# Two-level systems in one cubic wavelength of glass

The drawing shows a cube of glass in oblique view. Its front face is a square with a heavy black outline, and its grey edges run back up and to the right. Faint dotted lines divide the front face into sixteen equal squares, four across and four down.

Yellow dots are scattered over the whole face. They are spread evenly but not in straight lines: each of the sixteen squares holds three ragged rows of three. A label on the right says that each dot is a two-level system with splitting below $kT$, and that dots are shown in the front slice only. This slice appears as a narrow pale-yellow strip along the top and right edges of the face. An arrow points to it from the words "front slice: 44 nm thick". The rest of the cube is drawn empty.

Below the face runs a purple wave, labelled as a transverse sound wave with phonon energy $kT$. It completes exactly one period across the cube, with its crest below the first vertical dotted line and its trough below the third. A double arrow beneath it gives the length, 504 nm.

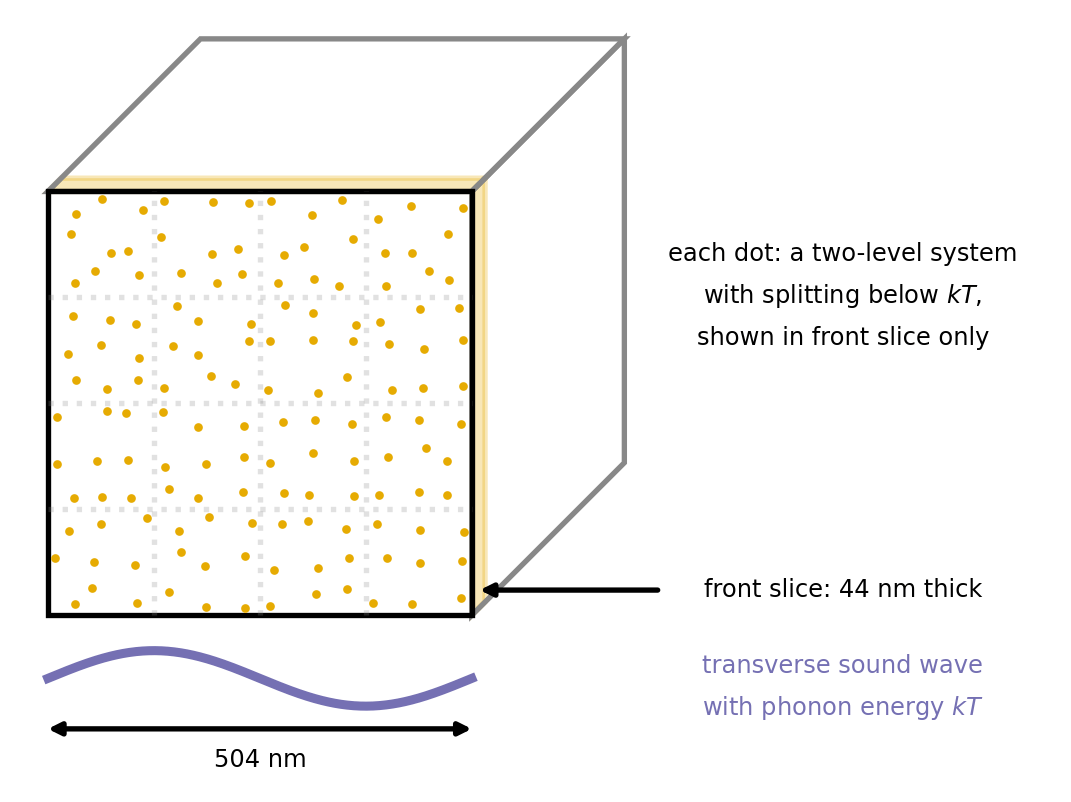

## What it means

The cube is one wavelength on each side, so it allows a direct comparison of the two stores of heat in a cold insulating glass: two-level systems and sound waves. The dimensions and dot density are calculated for amorphous selenium at 0.1 K, from rough typical material values and a constant density of splittings. The dot positions are schematic.

From this one slice, we can estimate a temperature that is not drawn: the one at which sound waves and two-level systems contribute equally to the heat capacity.

**Count the two-level systems.** Nine dots in each of sixteen squares make 144 in the slice. The cube is 504/44 ≈ 11.5 slices deep, so it holds about 1650 systems with splittings below $kT$.

**Count the sound modes.** In a volume $\lambda^3$, each branch has $4\pi/3\approx4.2$ modes with wavelengths longer than $\lambda$. For the two transverse branches, these are the modes with energies below $kT$, about 8.4 in all. The longitudinal branch is faster (2000 m/s against 1050 m/s) and adds only 0.6. The cube therefore holds about 9 sound modes below $kT$, outnumbered by the two-level systems by about 180 to 1.

**Convert counts to heat capacity.** The ratio of heat capacities is far smaller than 180, because the count stops at $kT$ and the thermal response does not. For a constant density of splittings, the full heat capacity is $\pi^2/6\approx1.64$ times $k$ per system counted below $kT$. The density of sound modes grows as the square of the energy, so many more modes lie just above the limit. Their full heat capacity is $4\pi^4/5\approx78$ times $k$ per mode counted below it. For the cube this gives

$$C_{\rm TLS}\approx1650\times1.64\,k\approx2700\,k,\qquad C_{\rm ph}\approx9\times78\,k\approx700\,k .$$

At 0.1 K, the two-level systems lead by a factor of about 3.9.

**Now warm the glass, on the drawing.** At 0.2 K, a phonon of energy $kT$ has half the wavelength. The new wave fits under the crest half of the purple one, which spans two dotted squares. The new cube's face is therefore a block of two squares by two, such as the one at the lower left. That block holds 36 of the drawn dots.

The new cube is also half as deep, about 5.7 slices, which gives some 206 systems. These are only the systems with splittings below the old $kT$. The limit has doubled, and with a constant density of splittings so has the count, to about 410.

The sound modes need no recount: a cube one wavelength on each side always holds about 9 of them below $kT$. The two heat capacities are now

$$C_{\rm TLS}\approx410\times1.64\,k\approx700\,k\approx C_{\rm ph}.$$

The contributions are therefore equal at about 0.2 K, even though the two-level systems below $kT$ still outnumber the sound modes by about 45 to 1.